Strain, the valley-orbit ground state and the critical donor density

Student: A silicon film grown coherently on relaxed Si(1−x)Ge(x) is under biaxial tension. Why discuss its donors with a formula for uniaxial compression?

Lecturer: Because both stresses split the six conduction valleys in the same way. Call the special axis z, or [001]; by cubic symmetry, [100] compression gives the same results with the axes relabelled. A valley on axis i shifts by Ξd·tr e + Ξu·e_ii, where e is the strain, positive for extension. The first term is common to all valleys. The second separates the two z valleys from the four x and y valleys by

S = Ξu(e_xx − e_zz).

Positive S means that the z valleys are lowered. For a uniaxial compression of magnitude T > 0, e_zz = −s11·T and e_xx = −s12·T, so S = Ξu(s11 − s12)T.

Student: And the film?

Lecturer: Its in-plane strain is e and its surface is free, so C11·e_zz + 2C12·e = 0. Hence e_zz = −2(C12/C11)e and

S = Ξu·e(1 + 2C12/C11).

Since s11 − s12 = 1/(C11 − C12), the equivalent compression is T = (C11 − C12)(1 + 2C12/C11)e. This is also the film's in-plane tension. The two stress states differ by a hydrostatic part, which shifts all six valleys together.

Student: State the claim before you defend it.

Lecturer: Let D be the unstrained gap between the donor's A1 ground state and its E doublet. Measure energy from the unstrained A1 level and remove the common valley shift. Define Q = √(D² − 2DS/3 + S²). For S > 0 I claim four things.

(a) The ground energy is E0 = (D − S/3 − Q)/2.
(b) The E admixture q starts as 2S²/(9D²).
(c) The binding energy measured from the lowered valleys falls, and the fall approaches 2D/3 at large S.
(d) The orbit in those valleys expands, and the critical density nc of the metal-insulator transition falls.

Student: Which Hamiltonian?

Lecturer: One 1s state per valley. The donor core couples opposite valleys by −g and valleys on different axes by −f, with f > 0. Strain shifts opposite valleys equally, so even and odd pair combinations do not mix. For the three even combinations, labelled x, y, z, the diagonal element is −g. Each off-diagonal element is (1/2)·4·(−f) = −2f. The eigenvalues are

A1: −g − 4f, with vector (1, 1, 1)/√3
E: −g + 2f, twice

so D = 6f. The odd combinations form T2 at +g. With the mean shift removed, strain adds w_x = w_y = S/3 and w_z = −2S/3 to the diagonal.

Student: Could an odd state become the ground state?

Lecturer: The odd z state lies at D_T − 2S/3, where D_T is the T2–A1 gap. I assume D_T > 2D/3. Once we have shown that E0 + 2S/3 stays below 2D/3, the odd state is excluded. The other odd states rise by S/3, while E0 will turn out to be negative.

FIRST DERIVATION: SYMMETRY STATES AND ORBITAL VOLUME

Lecturer: Take A1 and the E state (−1, −1, 2)/√6. The strain has these matrix elements:

⟨A1|w|A1⟩ = (S/3 + S/3 − 2S/3)/3 = 0
⟨E|w|E⟩ = (S/3 + S/3 − 8S/3)/6 = −S/3
⟨A1|w|E⟩ = (−S/3 − S/3 − 4S/3)/√18 = −√2·S/3

The other E state, (1, −1, 0)/√2, is odd under exchange of x and y. It couples to neither of these and lies at D + S/3. The remaining matrix is

| 0            −√2·S/3 |
| −√2·S/3    D − S/3 |

Its lower eigenvalue is

E0 = (1/2)[D − S/3 − √((D − S/3)² + 8S²/9)].

Expanding under the root gives D² − 2DS/3 + S/3·S/3 + 8S²/9 = D² − 2DS/3 + S² = Q². That proves (a). Because Q exceeds |D − S/3|, E0 is negative.

Student: The trace has a term linear in S. Does the ground energy?

Lecturer: No. For small S, Q = D − S/3 + 4S²/(9D) + …, so E0 = −2S²/(9D) + …. The linear terms cancel, as they must when ⟨A1|w|A1⟩ = 0.

For the admixture, the squared E component of the lower eigenvector is

q = (1/2)[1 − (D − S/3)/Q].

Since (D − S/3)/Q = 1 − 4S²/(9D²) + …, q starts as 2S²/(9D²). That proves (b).

Student: The ground state goes down with strain. Surely it is more strongly bound?

Lecturer: Binding is measured from a band edge, and the lowest edge goes down faster. Let B0 be the unstrained binding energy. The edge of valley z lies at B0 − 2S/3 on our scale, so

B_z = B0 − 2S/3 − E0 = B0 − β, with β = (D + S − Q)/2.

Multiply numerator and denominator by D + S + Q. Since (D + S)² − Q² = 8DS/3,

β = 4DS/[3(D + S + Q)].

At small S this starts as 2S/3. At large S the bracket tends to 2S, and β tends to 2D/3.

Student: Might it overshoot the limit first?

Lecturer: Differentiate:

dβ/dS = (1/2)[1 − (S − D/3)/Q].

Because Q² = (S − D/3)² + 8D²/9, this is positive. So β rises steadily towards 2D/3 from below. That proves (c), and it also excludes the odd z state, since β = E0 + 2S/3.

Student: Now the orbit.

Lecturer: Away from the core the valleys are uncoupled. For an isotropic mass m, the envelope F_i of valley i obeys

−(ħ²/2m)∇²F_i + V·F_i = −B_i·F_i.

As V tends to zero at large r, the exponential part of the decay is exp(−r/a_i), with a_i = ħ/√(2mB_i). A smaller B_z therefore means a larger a_z.

Student: But the x and y valleys have risen. Their part of the orbit must shrink, because B_xy = B_z + S. You cannot count the expansion alone.

Lecturer: Then count both. Let p be the probability in the z valleys. The strain energy is ⟨w⟩ = S/3 − pS, and the derivative of an eigenvalue is the expectation value of the derivative of the Hamiltonian. Thus dE0/dS = 1/3 − p, dβ/dS = 1 − p, and

p = (1/2)[1 + (S − D/3)/Q].

Now average the binding over the valleys. The mean is B0 + ⟨w⟩ − E0. The ground energy is E0 = qD + ⟨w⟩, so

p·B_z + (1 − p)·B_xy = B0 − qD.

The mean binding falls by exactly the valley-orbit energy that the E admixture costs.

Student: How does that settle the density?

Lecturer: Use Mott's criterion with the weighted orbital volume:

nc·[p·a_z³ + (1 − p)·a_xy³] = K³,

where K is a fixed number. The function B^(−3/2) is decreasing and convex for positive B. By Jensen's inequality, the bracket is at least (ħ²/2m)^(3/2)·(B0 − qD)^(−3/2). For S > 0 we have q > 0, so this exceeds its unstrained value. Hence nc falls. At large S, p tends to 1 and

nc(S)/nc(0) → [1 − 2D/(3B0)]^(3/2).

This requires B0 > 2D/3, which also keeps B_z positive.

SECOND DERIVATION: ELIMINATED AMPLITUDES AND OVERLAP

Student: I would like to see it without A1 and E as a basis, and without that averaged volume.

Lecturer: Go back to the three even amplitudes α_x, α_y, α_z. Measure the energy λ from the unstrained E level, so that λ = E0 − D for the ground state. Since 2f = D/3, the eigenvalue equation is

(w_i − λ)·α_i = (D/3)(α_x + α_y + α_z).

Call the sum on the right σ. For σ ≠ 0, solve for each α_i, add the three results and cancel σ:

1 = (D/3)·Σ_i 1/(w_i − λ).

Put y = −2S/3 − λ. Then

1 = (D/3)[1/y + 2/(y + S)].

For y > 0 the right side falls from infinity to zero, so there is one positive root. It gives the lowest λ. Clearing denominators,

3y² + 3(S − D)y − DS = 0,
y = [D − S + √((S − D)² + 4DS/3)]/2 = (D − S + Q)/2.

Finally,

E0 = D + λ = D − 2S/3 − y = (D − S/3 − Q)/2.

Student: Same energy. Does the admixture come out too?

Lecturer: The amplitudes are proportional to A = 1/y for z and C = 1/(y + S) for x and y. Projecting on (1, 1, 1)/√3 and subtracting the squared projection from 1,

q = 1 − (A + 2C)²/[3(A² + 2C²)] = 2(A − C)²/[3(A² + 2C²)].

At small S, A − C starts as S/D² and A² + 2C² starts from 3/D². The result is again 2S²/(9D²).

Student: And the binding limit?

Lecturer: At S = 0, y = D. The binding is B_z = B0 − D + y. If S increases at fixed y, the right side of the secular equation decreases, so y must decrease to restore it. As S grows without bound, the second fraction vanishes and y tends to D/3. The binding has then fallen by D − D/3 = 2D/3.

Student: The critical density needs something other than Mott's volume.

Lecturer: Use the overlap of two donors at spacing R = n^(−1/3). Model each envelope by its form outside a point core:

F(r) = √(κ/2π)·exp(−κr)/r, with κ = √(2mB)/ħ.

To find the overlap, use the distances r1 and r2 from the two donors. After integration around the axis the volume element is (2π/R)·r1·r2·dr1·dr2. With s = r1 + r2 from R to infinity and t = r1 − r2 from −R to R, dr1·dr2 = ds·dt/2, and

∫F(r1)F(r2)d³r = (κ/2π)(2π/R)(1/2)(2R)·∫exp(−κs)ds = exp(−κR).

Let G(B) = exp(−R√(2mB)/ħ). The valley-weighted envelope overlap is

O = p·G(B_z) + (1 − p)·G(B_xy).

I place the transition where O reaches a fixed value O_c.

Student: The raised valleys still lose overlap. Why should the total rise?

Lecturer: Differentiate the secular equation along its root. With A and C as before,

A²·dy/dS + 2C²(dy/dS + 1) = 0,

so dy/dS = −2C²/(A² + 2C²) = −(1 − p). Therefore dB_z/dS = −(1 − p) and dB_xy/dS = p. At fixed R,

dO/dS = (dp/dS)[G(B_z) − G(B_xy)] + p(1 − p)[G′(B_xy) − G′(B_z)].

Check the signs. Here p = 1/[1 + 2y²/(y + S)²]. As S rises and y falls, y/(y + S) falls, so p rises. G is decreasing and B_z < B_xy, so the first bracket is positive. G is also convex, so its slope increases with B and the second bracket is positive. The overlap rises for every S > 0.

At fixed S, O falls as R grows. A larger overlap therefore moves the threshold to a larger R, and nc = R^(−3) falls. At large S, p tends to 1 and the condition fixes R√B_z. This gives the same limiting ratio, [1 − 2D/(3B0)]^(3/2).

Student: At S = 0 both brackets vanish. Yet B_z falls linearly, as 2S/3. Is that a contradiction?

Lecturer: No. At first order the two z valleys lose 2S/3 each and the other four gain S/3 each. With equal weights of 1/6 these changes cancel in O. The linear expansion in one pair of valleys is real, but the shift of nc has no linear term.

NUMBERS FOR A MODEL FILM

Student: Put the substrate in.

Lecturer: Take x = 0.2. I assume a lattice mismatch of 4 % times x, which gives e = 0.800 %, and I assume Ξu = 9 eV. The compiled values for silicon are C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018). Then S = 128 meV, and the equivalent compression is 1.44 GPa.

For a model donor I assume D = 12 meV, B0 = 45 meV, m = 0.3 electron masses and K = 0.25. To start both routes from the same unstrained density, set O_c = exp(−1/K). The results are:

E0 = −77.3 meV
E admixture q = 62.3 %
Fall in binding β = 7.74 meV, with limit 2D/3 = 8 meV
Radius a_z: from 1.68 nm to 1.85 nm
nc without strain: 3.30 × 10¹⁸ cm⁻³
nc with strain, volume criterion: 2.49 × 10¹⁸ cm⁻³
nc with strain, overlap criterion: 2.49 × 10¹⁸ cm⁻³

Student: The admixture is nowhere near small. Can I still use 2S²/(9D²)?

Lecturer: Not here: S is more than ten times D. Use the full q, which tends to 2/3 at large S. That limit is the E weight of a state held entirely in the z valleys.

Student: And between the two limits, do the density criteria agree?

Lecturer: They average different functions of the binding energy, so they need not coincide. At S = D, this model gives nc(S)/nc(0) = 0.8976 from the volume and 0.8972 from the overlap. Both show the decrease.

The critical density starts out flat in S when all valleys are counted, whereas the expansion of the z valleys alone would make it fall linearly from the start. The curves show nc(S)/nc(0) from the volume criterion and the ratio that a_z alone would give, with D = 12 meV and B0 = 45 meV held fixed. Both approach the common limit [1 − 2D/(3B0)]^(3/2) = 0.746 from above.

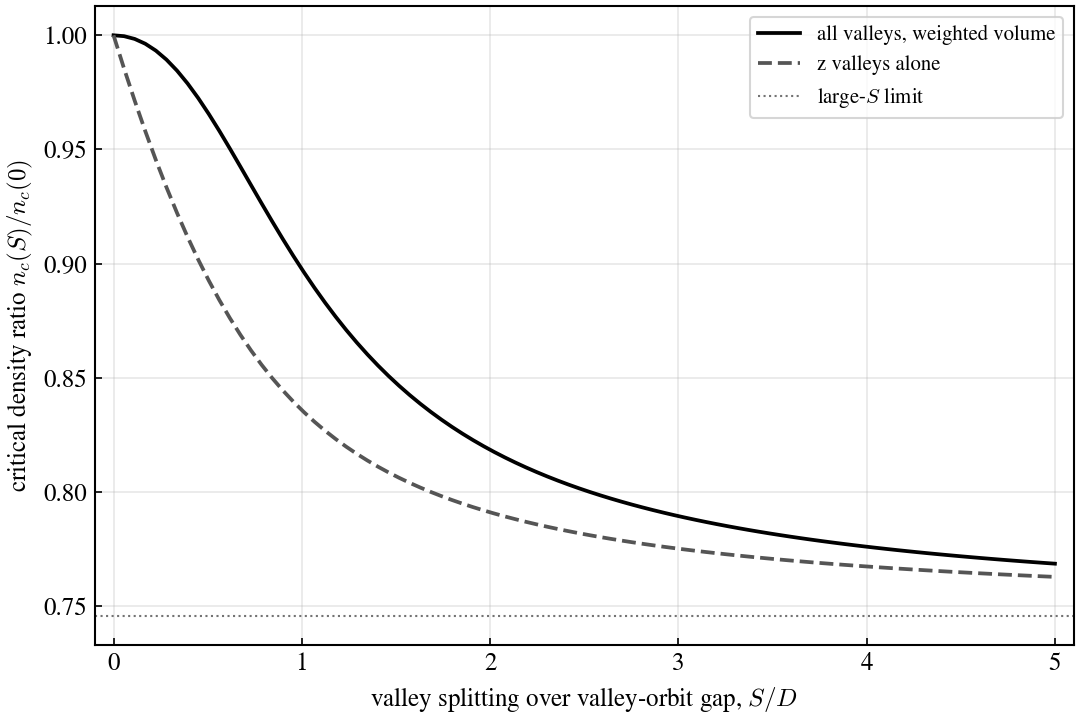

WHAT EACH ROUTE ASSUMES

Student: So what have I accepted?

Lecturer: Both routes share these premises:

- One 1s state per valley, with linear deformation potentials.
- Couplings f and g, and hence D, that do not change with strain.
- D_T > 2D/3 and B0 > 2D/3.
- One isotropic mass for all valleys, and a uniform three-dimensional film in its donor ground state.

The first route diagonalises the matrix in symmetry states. For nc it assumes that a_i, taken from the exponential tail, measures the orbit; that the volumes are averaged with the valley probabilities; and that K does not depend on strain.

The second route eliminates the valley amplitudes through their common sum. For nc it assumes point-core envelopes, one spacing R = n^(−1/3), and a threshold O_c that does not depend on strain. It also omits the Bloch phases between donors.

Student: Then the two routes are independent in method, but not in the Hamiltonian.

Lecturer: Yes. The energy, the admixture and the binding limit follow from the shared Hamiltonian by two algebraic paths. The fall of nc follows from two different threshold criteria, and its proof uses convexity of the orbital volume in one and of the overlap in the other.